Dear colleague,

Two packets of trapped electrons sit above the same polysilicon channel, and you read the barrier beneath one of them. The other packet adds to that barrier, and this addition is the second-bit effect. For two equal packets of width $w$ whose centres are a distance $d\ge w$ apart, I will show that the far packet's contribution at the near packet's centre, divided by the near packet's own contribution there, is
\begin{equation}
R=\frac{e^{-d/\lambda}}{2}\left[1+e^{w/(2\lambda)}\right],
\label{eq:claim}
\end{equation}
where $\lambda$ is the natural length of the channel. The derivation starts from Gauss's law, and it also shows how $R$ enters a threshold voltage.

\subsection*{Premises}

Let $x$ run along the channel, and let nothing vary across its width. The premises are these.

\begin{enumerate}
\item The channel is a flat film of thickness $t$ and permittivity $\varepsilon_s$. Its potential $\phi(x)$ is uniform through the thickness. One face touches the gate insulator, and no displacement crosses the other face.
\item The film carries a fixed charge density $\rho$, which includes the charge held at grain boundaries. Adding packets does not change $\rho$. Mobile charge is left out, so the channel is below threshold.
\item In the insulator the displacement runs straight from gate to film. The trapped charge lies in one sheet. The capacitance per area is $C_g$ between gate and sheet and $C_t$ between sheet and film, and both are the same at every $x$.
\item A packet is a uniform areal density $N$ of trapped electrons over a width $w$, with no trapped charge outside. I write $q>0$ for the elementary charge.
\item The junctions are far away. I represent this by an infinitely long channel on which the change of potential caused by the packets stays bounded.
\end{enumerate}

\subsection*{From Gauss's law to one linear equation}

Take a slice of film between $x$ and $x+dx$, of unit width. The lateral displacement is $-\varepsilon_s\phi'$, so the net outflow through the two cut faces is $-\varepsilon_s t\,\phi''\,dx$. Let $D$ be the displacement that enters the film from the insulator. Gauss's law sets the total outflow equal to the enclosed charge, $-\varepsilon_s t\,\phi''dx-D\,dx=\rho t\,dx$, or
\begin{equation}
\varepsilon_s t\,\phi''+D+\rho t=0 .
\label{eq:gauss}
\end{equation}

To find $D$, let $\psi$ be the potential of the trapping sheet, $\sigma$ its charge per area, and $V$ the gate potential after subtraction of the constant work-function offset between gate and film. The displacement from gate to sheet is $C_g(V-\psi)$, and from sheet to film it is $D=C_t(\psi-\phi)$. The displacement rises by $\sigma$ on crossing the sheet:
\begin{equation}
C_t(\psi-\phi)=C_g(V-\psi)+\sigma .
\label{eq:sheet}
\end{equation}
Solving for the sheet potential gives
\begin{equation}
\psi=\frac{C_t\phi+C_gV+\sigma}{C_t+C_g}.
\label{eq:psi}
\end{equation}
Inserting this in $D=C_t(\psi-\phi)$ yields
\begin{equation}
D=C_i\left(V-\phi+\frac{\sigma}{C_g}\right),\qquad
C_i=\frac{C_tC_g}{C_t+C_g}.
\label{eq:D}
\end{equation}
Trapped charge therefore acts on the film like a local change $\sigma/C_g$ of the gate potential.

Now write $\phi=\phi_0-u$, where $\phi_0$ is the potential at the same gate voltage without packets. The quantity $u$ is the barrier contribution in volts, and $qu$ is the corresponding rise of an electron's potential energy. I insert (\ref{eq:D}) in (\ref{eq:gauss}) and subtract the same equation written for $\phi_0$ with $\sigma=0$. The terms in $V$ and $\rho$ cancel. With $\sigma=-qN$ inside a packet, what remains is
\begin{equation}
\lambda^2u''-u=-s(x),\qquad \lambda^2=\frac{\varepsilon_s t}{C_i},
\label{eq:ode}
\end{equation}
where $s(x)$ equals
\begin{equation}
S=\frac{qN}{C_g}
\label{eq:S}
\end{equation}
under a packet and zero elsewhere.

Two properties of (\ref{eq:ode}) are needed. First, it is linear, so the response to two packets is the sum of the responses to each. This gives the phrase ``contribution of the far packet'' a definite meaning. Second, its bounded solution is unique. The difference $h$ of two bounded solutions satisfies $\lambda^2h''=h$, hence $h=ae^{x/\lambda}+be^{-x/\lambda}$, and boundedness at both ends forces $a=b=0$.

\subsection*{One packet}

Put one packet at $|x|\le w/2$ and abbreviate
\begin{equation}
\alpha=\frac{w}{2\lambda}.
\label{eq:alpha}
\end{equation}
The source is even in $x$. If $u(x)$ is the bounded solution, so is $u(-x)$, and uniqueness makes $u$ even. Under the packet the even solutions of (\ref{eq:ode}) are
\begin{equation}
u=S-A\cosh\frac{x}{\lambda},\qquad |x|\le\frac{w}{2},
\label{eq:inside}
\end{equation}
and outside it the bounded even solutions are
\begin{equation}
u=B\,e^{-|x|/\lambda},\qquad |x|\ge\frac{w}{2}.
\label{eq:outside}
\end{equation}
Since $s$ is finite, $u''$ is finite, so $u$ and $u'$ are continuous at the packet's edge. The two conditions at $x=w/2$ are
\begin{equation}
S-A\cosh\alpha=Be^{-\alpha},\qquad A\sinh\alpha=Be^{-\alpha}.
\label{eq:match}
\end{equation}
Eliminating $B$ gives $S=A(\cosh\alpha+\sinh\alpha)=Ae^{\alpha}$. Hence
\begin{equation}
A=Se^{-\alpha},\qquad B=S\sinh\alpha .
\label{eq:AB}
\end{equation}
The packet's own contribution at its centre is
\begin{equation}
u_{\mathrm{own}}=S\left(1-e^{-\alpha}\right).
\label{eq:own}
\end{equation}
It stays below $S$, because the film beside the packet pulls the potential back over the length $\lambda$.

\subsection*{The second packet}

Place the near packet at $x=0$ and an equal far packet at $x=d$. Because $d\ge w$, the near centre lies outside the far packet, and (\ref{eq:outside}) applies with distance $d$:
\begin{equation}
u_{\mathrm{far}}=S\,e^{-d/\lambda}\sinh\alpha .
\label{eq:far}
\end{equation}
The hyperbolic sine factorises as
\begin{equation}
\sinh\alpha=\frac{e^{\alpha}}{2}\left(1-e^{-2\alpha}\right)
=\frac{e^{\alpha}}{2}\left(1-e^{-\alpha}\right)\left(1+e^{-\alpha}\right).
\label{eq:factor}
\end{equation}
Dividing (\ref{eq:far}) by (\ref{eq:own}) cancels both $S$ and the factor $1-e^{-\alpha}$:
\begin{equation}
R=\frac{u_{\mathrm{far}}}{u_{\mathrm{own}}}
=\frac{e^{-d/\lambda}}{2}\left(e^{\alpha}+1\right).
\label{eq:result}
\end{equation}
With $\alpha=w/(2\lambda)$ this is (\ref{eq:claim}).

\subsection*{Why the bracket has two terms}

Written out, the law is an average of two exponentials:
\begin{equation}
R=\frac12\left[e^{-d/\lambda}+e^{-(d-w/2)/\lambda}\right].
\label{eq:average}
\end{equation}
The two lengths are the distances from the near packet's centre to the far packet's centre and to its closer edge. To see where they come from, cut every packet in half. A half-packet has width $w/2$, so (\ref{eq:AB}) gives it the outside amplitude $S\sinh(\alpha/2)$. At its own edge, a distance $w/4$ from its middle, it contributes
\begin{equation}
H=S\,e^{-\alpha/2}\sinh\frac{\alpha}{2}=\frac{S}{2}\left(1-e^{-\alpha}\right).
\label{eq:half}
\end{equation}
Beyond that edge the contribution falls as $e^{-\ell/\lambda}$, where $\ell$ is the distance from the edge. The near packet's centre is an edge of both its halves, so they give $2H$. The halves of the far packet have their closer edges at $\ell=d-w/2$ and $\ell=d$. The ratio of the two sums is (\ref{eq:average}).

Some consequences follow directly.

\begin{itemize}
\item Both distances are positive, so $R<1$.
\item At fixed $d$, a wider packet gives a larger $R$, because the far packet's closer edge moves towards the point of observation. As $w\to0$, $R$ tends to $e^{-d/\lambda}$.
\item $R$ does not depend on $N$ as long as the packets are equal, and $C_g$ enters only through $\lambda$. If the source heights are $S_f$ for the far packet and $S_n$ for the near one, with equal widths, linearity multiplies $R$ by $S_f/S_n$.
\item At fixed $w$ and $\lambda$, two spacings $d_1$ and $d_2$ with ratios $R_1$ and $R_2$ determine the natural length, because the bracket cancels:
\begin{equation}
\lambda=\frac{d_2-d_1}{\ln(R_1/R_2)} .
\label{eq:lambda}
\end{equation}
\item Once $\lambda$ is known, solving (\ref{eq:claim}) for the width gives
\begin{equation}
w=2\lambda\ln\left(2R\,e^{d/\lambda}-1\right).
\label{eq:width}
\end{equation}
\end{itemize}

\subsection*{From the centre to the top of the barrier}

The ratio $R$ refers to a fixed point, the near packet's centre. A threshold voltage refers to the highest point of the barrier, and the far packet's tail is sloped, so it moves that point. The shift can be found in closed form. Under the near packet the sum of the two contributions is
\begin{equation}
u(x)=S\left[1-e^{-\alpha}\cosh\frac{x}{\lambda}
+e^{-d/\lambda}\sinh\alpha\;e^{x/\lambda}\right].
\label{eq:sum}
\end{equation}
Collecting the two exponentials in $x$ gives
\begin{equation}
u(x)=S\left[1-\frac{e^{-\alpha}}{2}\left(Q\,e^{x/\lambda}+e^{-x/\lambda}\right)\right],
\label{eq:collected}
\end{equation}
with
\begin{equation}
Q=1-2e^{\alpha}\sinh\alpha\;e^{-d/\lambda}
=1-e^{-(d-w)/\lambda}+e^{-d/\lambda}.
\label{eq:Q}
\end{equation}
For $d\ge w$ this satisfies $e^{-w/\lambda}\le Q<1$. The lower bound follows from
\begin{equation}
Q-e^{-w/\lambda}=\left(1-e^{-w/\lambda}\right)\left(1-e^{-(d-w)/\lambda}\right)\ge0 .
\label{eq:bound}
\end{equation}
The arithmetic mean of two positive numbers is at least their geometric mean, so the inner bracket of (\ref{eq:collected}) is at least $2\sqrt Q$. Equality holds where its two terms are equal, at
\begin{equation}
x_{\mathrm{top}}=-\frac{\lambda}{2}\ln Q .
\label{eq:xtop}
\end{equation}
The bounds on $Q$ give $0<x_{\mathrm{top}}\le w/2$, so the point lies under the near packet, displaced towards the far one. The height there is
\begin{equation}
u_{\mathrm{top}}=S\left(1-e^{-\alpha}\sqrt Q\right).
\label{eq:utop}
\end{equation}
By mirror symmetry the far packet has an equal top. Between the packets $u''=u/\lambda^2>0$, so $u$ is convex there and cannot exceed its larger end value. Outside the pair $u$ decays. Hence (\ref{eq:utop}) is the highest value on the whole channel.

The far packet raises the top by $u_{\mathrm{top}}-u_{\mathrm{own}}=Se^{-\alpha}(1-\sqrt Q)$. Using $1-\sqrt Q=(1-Q)/(1+\sqrt Q)$ and the first form of (\ref{eq:Q}), I obtain
\begin{equation}
u_{\mathrm{top}}-u_{\mathrm{own}}=\frac{2}{1+\sqrt Q}\;u_{\mathrm{far}} .
\label{eq:rise}
\end{equation}
The prefactor lies between 1 and 2, so the top rises by more than the contribution at the centre.

This connects to your threshold voltage if $\rho$ is uniform. Without packets, (\ref{eq:gauss}) and (\ref{eq:D}) then give the uniform potential $\phi_0=V+\rho t/C_i$, which follows the gate volt for volt. Define the threshold as the gate voltage at which the lowest potential along the channel reaches a chosen value. One packet shifts it by $u_{\mathrm{own}}$, and two packets shift it by $u_{\mathrm{top}}$. The relative increase on adding the second packet is therefore
\begin{equation}
\frac{u_{\mathrm{top}}-u_{\mathrm{own}}}{u_{\mathrm{own}}}=\frac{2R}{1+\sqrt Q},
\label{eq:threshold}
\end{equation}
and this, rather than $R$ itself, is what threshold readings with no packet, one packet and two packets give.

\subsection*{Your spacing in numbers}

Take a polysilicon channel with natural length $\lambda=25$ nm and packet centres $d=100$ nm apart. I assume a packet width $w=40$ nm and a source height $S=1$ V, so the voltages below belong to this model. The packets do not overlap, as the derivation requires.

Here $\alpha=0.800$ and $e^{-d/\lambda}=0.0183$. Equation (\ref{eq:claim}) gives
\begin{equation}
R=\frac{0.0183}{2}\left[1+2.23\right]=0.0295.
\label{eq:number}
\end{equation}
The near packet contributes $u_{\mathrm{own}}=0.551$ V at its own centre, and the far packet adds $u_{\mathrm{far}}=16.3$ mV there. From (\ref{eq:Q}), $Q=0.928$. The top of the barrier moves by 0.939 nm towards the far packet and rises by 16.6 mV. In this model the second packet thus increases the threshold shift by 3.01 per cent, while the ratio at the fixed centre is 2.95 per cent.

How far does the relative increase of the threshold shift depart from $R$ as the packets come closer? The plot shows both against the centre spacing $d$, starting where the packets touch, with $\lambda=25$ nm and $w=40$ nm held fixed. At large spacing the curves nearly coincide, but they separate towards contact, where the threshold shift increases by 44.9 per cent while $R$ is 32.6 per cent.

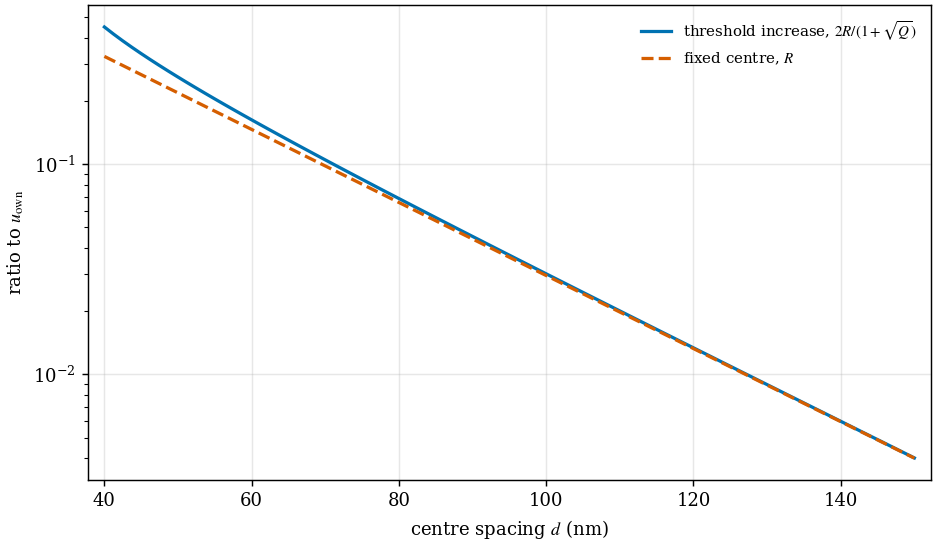

